\section*{Can one or two basis functions reproduce the triangular-well subbands and their centroid exactly?}

\textbf{Question.} I am working out the quantum correction to the gate capacitance of a Ge (111) channel under a high-permittivity oxide. I look at the valley whose long axis is normal to the surface, treat the oxide as a hard wall and take a constant field $F=0.01$ V/nm in the germanium. For the mass along the long axis I use an assumed value of $1.6$ free-electron masses. The formulas I was given are
\begin{equation}
E_n=a_n\left(\frac{\hbar^2}{2m}\right)^{1/3}(qF)^{2/3},\qquad
\langle z\rangle_n=\frac{2E_n}{3qF},
\end{equation}
where $-a_n$ are the zeros of the Airy function $\mathrm{Ai}$. Which mass is $m$? And where does the clean factor $2/3$ come from, when the $a_n$ are such awkward numbers? I would like a model small enough to solve by hand in which I can see it happen.

\bigskip
\textbf{Answer.} The mass is the one along the long axis. One basis function with an adjustable width gives the power law and the factor $2/3$ exactly for the lowest subband; two basis functions do so for two subbands, still in closed form. The numbers $a_n$ are the one thing that changes: the small model replaces them by upper bounds $c_n$.

\subsection*{Conventions and the choice of mass}

Let $z>0$ be the germanium, $q>0$ the elementary charge and $F>0$ the field strength, so that an electron has potential energy $qFz$. Energies are counted from the valley minimum at the wall, and the wave function vanishes at $z=0$. The valley is taken as parabolic.

With the long axis along $z$, the kinetic energy is
\begin{equation}
\frac{\hbar^2k_z^2}{2m}+\frac{\hbar^2(k_x^2+k_y^2)}{2m_t}.
\end{equation}
A surface of constant energy $E$ has the half-axis $\sqrt{2mE}/\hbar$ along $z$ and $\sqrt{2m_tE}/\hbar$ across it. The long axis therefore belongs to the larger mass, and this is the $m$ that enters the motion normal to the wall. There is no term mixing $k_z$ with $k_x$ or $k_y$, so the in-plane motion separates. $E_n$ is the bottom of subband $n$, at $k_x=k_y=0$.

Now measure length and energy in the units
\begin{equation}
\ell=\left(\frac{\hbar^2}{2mqF}\right)^{1/3},\qquad
\varepsilon=qF\ell=\left(\frac{\hbar^2}{2m}\right)^{1/3}(qF)^{2/3}.
\end{equation}
For your inputs $\ell=1.34$ nm and $\varepsilon=13.4$ meV. With $\xi=z/\ell$ and $E=e\,\varepsilon$ the Schr\"odinger equation becomes
\begin{equation}
-u''(\xi)+\xi\,u(\xi)=e\,u(\xi),\qquad u(0)=0.
\end{equation}
Neither $m$ nor $F$ is left in it. Every level is a pure number times $\varepsilon$, and every mean distance is a pure number times $\ell$. That is the power law. What remains is to find the pure numbers and to see why they are linked by $\langle\xi\rangle=2e/3$.

\subsection*{One function}

Take the normalised trial function
\begin{equation}
\varphi_0(\xi)=\sqrt{\beta}\,f_0(\beta\xi),\qquad f_0(x)=2x\,e^{-x},
\end{equation}
which vanishes at the wall. The parameter $\beta$ sets its width. The kinetic part is $\int_0^\infty\varphi_0'^2\,d\xi=\beta^2$ and the mean distance is $\langle\xi\rangle=3/(2\beta)$, so
\begin{equation}
e(\beta)=\beta^2+\frac{3}{2\beta}.
\end{equation}
Setting the derivative $2\beta-3/(2\beta^2)$ to zero gives $\beta_0^3=3/4$. At this point $3/(2\beta_0)=2\beta_0^2$, hence
\begin{equation}
e=3\beta_0^2=3\left(\frac34\right)^{2/3},\qquad
\langle\xi\rangle=2\beta_0^2=\frac23\,e .
\end{equation}
The factor $2/3$ is there with no Airy function in sight. Its origin is the way the two energies respond to a change of width: the kinetic part goes as $\beta^2$, the potential part as $1/\beta$. At the best width the potential part is twice the kinetic part, which makes it two thirds of the total. In a linear potential the potential energy \emph{is} the mean distance, up to the factor $qF$.

The coefficient is $2.4764$, to be compared with $a_1=2.3381$.

\subsection*{Two functions, two subbands}

A second subband needs a second function. Add
\begin{equation}
\varphi_1(\xi)=\sqrt{\beta}\,f_1(\beta\xi),\qquad
f_1(x)=\frac{2}{\sqrt3}\,x(3-2x)\,e^{-x},
\end{equation}
which is normalised and orthogonal to $\varphi_0$. The integrals of $f_i'f_j'$ and of $x f_if_j$ are elementary and form the matrices
\begin{equation}
t=\begin{pmatrix}1&\frac{2}{\sqrt3}\\[2pt] \frac{2}{\sqrt3}&\frac73\end{pmatrix},\qquad
\zeta=\begin{pmatrix}\frac32&-\frac{\sqrt3}{2}\\[2pt] -\frac{\sqrt3}{2}&\frac52\end{pmatrix}.
\end{equation}
The Hamiltonian in units of $\varepsilon$ is $h(\beta)=\beta^2t+\zeta/\beta$. It is convenient to replace the width parameter by
\begin{equation}
w=\frac{3}{4\beta^3},
\end{equation}
so that $1/\beta=(4w/3)\beta^2$ and
\begin{equation}
h=\beta^2\begin{pmatrix}1+2w&\frac{2}{\sqrt3}(1-w)\\[2pt] \frac{2}{\sqrt3}(1-w)&\frac{7+10w}{3}\end{pmatrix}.
\end{equation}
Half the trace and half the difference of the diagonal entries are $\beta^2(5+8w)/3$ and $2\beta^2(1+w)/3$. The eigenvalues are therefore
\begin{equation}
e_\pm(w)=\left(\frac{3}{4w}\right)^{2/3}\frac{5+8w\pm4D}{3},\qquad D=\sqrt{1-w+w^2}.
\end{equation}
Since $D^2=(w-\frac12)^2+\frac34>0$, the two levels never cross.

\textbf{Best widths.} Differentiating with respect to $w$ and clearing denominators gives
\begin{equation}
(4w-5)\,D=\pm(4-w-2w^2).
\end{equation}
Squaring and collecting terms, the condition factorises:
\begin{equation}
(w-1)\left[4w(w-2)^2-3\right]=0.
\end{equation}
The root $w=1$ is the one-function answer, where the off-diagonal entry vanishes. For the bracket put $w=\frac43(1+\cos\phi)$. Then $w(w-2)^2=\frac{16}{27}(1+\cos3\phi)$, and the condition becomes $\cos3\phi=17/64$. With $\theta=\frac13\arccos(17/64)$ the three roots are
\begin{equation}
w=\frac43\left[1+\cos\left(\theta+\frac{2\pi k}{3}\right)\right],\qquad k=0,1,2,
\end{equation}
that is, $w=2.543$, $0.2429$ and $1.214$.

Squaring has merged the two signs, so each root must be put back into the unsquared condition. The root $k=2$ satisfies it with the upper sign; $k=0$, $k=1$ and $w=1$ satisfy it with the lower sign. Both $e_+$ and $e_-$ grow without limit for $w\to0$ and for $w\to\infty$. Hence the single stationary point of $e_+$ is its minimum, and the minimum of $e_-$ is the lowest of its three stationary values. These are
\begin{center}
\begin{tabular}{ll}
stationary point of $e_-$ & value\\ \hline
$k=1$ & $2.3534$\\
$k=0$ & $2.4322$\\
$w=1$ & $2.4764$
\end{tabular}
\end{center}
So $k=1$ is the choice for the lower subband, and the two coefficients of the model are
\begin{equation}
c_1=e_-(w_{k=1})=2.3534,\qquad c_2=e_+(w_{k=2})=4.6428.
\end{equation}

\textbf{Centroids.} Let $v$ be the normalised eigenvector of $h(\beta)$ for one of the levels. Because the level is not degenerate, the Hellmann--Feynman theorem gives
\begin{equation}
\frac{de}{d\beta}=2\beta\,v^{T}tv-\frac{v^{T}\zeta v}{\beta^2}.
\end{equation}
At the best width this vanishes, so the potential part $v^T\zeta v/\beta$ is twice the kinetic part $\beta^2v^Ttv$. The potential part is also $\langle\xi\rangle$, and therefore
\begin{equation}
\langle\xi\rangle_n=\frac23\,c_n,\qquad n=1,2 .
\end{equation}
You can check this directly with the state $f_0+r_\pm f_1$, where
\begin{equation}
r_\pm=\frac{1+w\pm2D}{\sqrt3\,(1-w)} .
\end{equation}
Integrating its square against $x$ and dividing by $\beta$ and by the norm gives $\langle\xi\rangle=1.5690$ for the lower subband and $3.0952$ for the upper one, equal to $2c_1/3$ and $2c_2/3$.

\textbf{Each subband needs its own width.} Suppose you kept $w=1$ for both. Then $h$ is diagonal and the upper state is $\varphi_1$, with $e=\frac{17}{3}\beta_0^2$ and $\langle\xi\rangle=\frac{10}{3}\beta_0^2$. The ratio is $10/17$ instead of $2/3$. The factor $2/3$ thus belongs to stationarity under a change of width, not to the linear potential alone.

The plot below shows the ratio $\langle\xi\rangle/e$ for both levels of the two-function model as the width parameter $w$ is varied; it does not depend on $m$ or $F$. The upper level reaches $2/3$ only at its best width, $w=1.214$. The lower level passes through $2/3$ at each of its three stationary points, of which the leftmost, $w=0.2429$, is the one with the lowest energy.

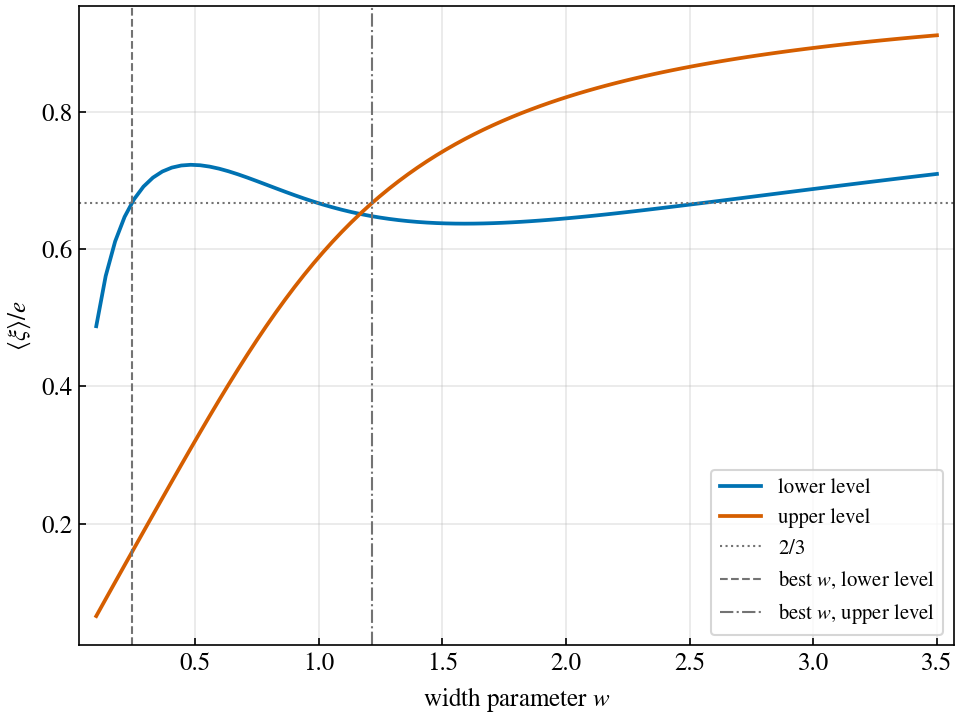

\subsection*{The general statement}

In the full problem, the solution of $-u''+\xi u=eu$ that decays for large $\xi$ is $\mathrm{Ai}(\xi-e)$. The hard wall requires $\mathrm{Ai}(-e)=0$, so $e=a_n$. This gives the energies in your formula.

For the centroid put $s=\xi-a_n$. From $\mathrm{Ai}''=s\,\mathrm{Ai}$ one verifies by differentiation
\begin{equation}
\int\mathrm{Ai}^2\,ds=s\,\mathrm{Ai}^2-\mathrm{Ai}'^2,\qquad
\int s\,\mathrm{Ai}^2\,ds=\frac13\left(\mathrm{Ai}\,\mathrm{Ai}'-s\,\mathrm{Ai}'^2+s^2\mathrm{Ai}^2\right).
\end{equation}
Between $s=-a_n$ and infinity these are $\mathrm{Ai}'(-a_n)^2$ and $-\frac13a_n\mathrm{Ai}'(-a_n)^2$. Their ratio is $\langle s\rangle=-a_n/3$, so
\begin{equation}
\langle\xi\rangle_n=a_n-\frac{a_n}{3}=\frac23\,a_n .
\end{equation}
The width argument covers this case too. Stretch an exact eigenfunction to $\sqrt\beta\,u_n(\beta\xi)$. Its energy is $\beta^2T+V/\beta$, where $T$ and $V$ are its kinetic and potential parts at $\beta=1$. An eigenfunction makes the energy stationary under every small allowed change, and stretching is one, because it leaves the zero at the wall in place. Hence $2T=V$, just as in the small model.

The coefficients are ordered as well. By the Rayleigh--Ritz theorem, the $n$th eigenvalue in a finite set of admissible functions is not below the $n$th exact level. This holds at every $\beta$, hence also at the best one, so $c_n\ge a_n$.

\subsection*{Numbers for your channel}

These are results of the model with the assumed mass.
\begin{center}
\begin{tabular}{llll}
 & coefficient & $E_n$ (meV) & $\langle z\rangle_n$ (nm)\\ \hline
$n=1$, one function & $2.4764$ & $33.07$ & $2.205$\\
$n=1$, two functions & $2.3534$ & $31.43$ & $2.095$\\
$n=1$, Airy & $2.3381$ & $31.22$ & $2.081$\\ \hline
$n=2$, two functions & $4.6428$ & $62.00$ & $4.133$\\
$n=2$, Airy & $4.0879$ & $54.59$ & $3.639$
\end{tabular}
\end{center}
For the lowest subband the one-function energy lies $5.9$\,\% above the Airy value, and the second function reduces this to $0.66$\,\%. For the second subband the excess is $14$\,\%. The centroids carry the same relative excess as the energies, because the factor $2/(3qF)$ is common to both.

Energy and centroid both scale as $m^{-1/3}$. If the mass were a tenth larger than assumed, both would be multiplied by $0.969$. Doubling the field multiplies the energies by $2^{2/3}$ and the centroids by $2^{-1/3}$.

\subsection*{What it does to the gate capacitance}

Put a small areal density $N$ of electrons into subband $n$, with $F$ held fixed, and let their field vanish deep in the germanium. To first order in $N$ the density profile is $N|\psi_n(z)|^2$. Integrating Poisson's equation twice gives the extra potential drop between the wall and the interior,
\begin{equation}
\Delta\Phi=\frac{qN}{\epsilon_0\kappa}\int_0^\infty dz\int_z^\infty|\psi_n(z')|^2\,dz'
=\frac{qN\langle z\rangle_n}{\epsilon_0\kappa},
\end{equation}
where $\kappa$ is the static dielectric constant of the channel. The oxide carries the same areal charge, so the centroid acts as a capacitance $\epsilon_0\kappa/\langle z\rangle_n$ per area in series with it. A layer with dielectric constant $\kappa_{\mathrm r}$ and thickness
\begin{equation}
t_n=\frac{\kappa_{\mathrm r}}{\kappa}\,\langle z\rangle_n
\end{equation}
has the same drop.

With $\kappa=16.2$ for Ge at 300 K (compiled value, Ioffe Institute) and the Airy centroid of the lowest subband, the series capacitance is $0.0689$ F/m$^2$. For an assumed reference oxide with $\kappa_{\mathrm r}=3.9$ the equivalent thickness is $t_1=0.501$ nm. The two-function model gives $0.504$ nm for the same quantity.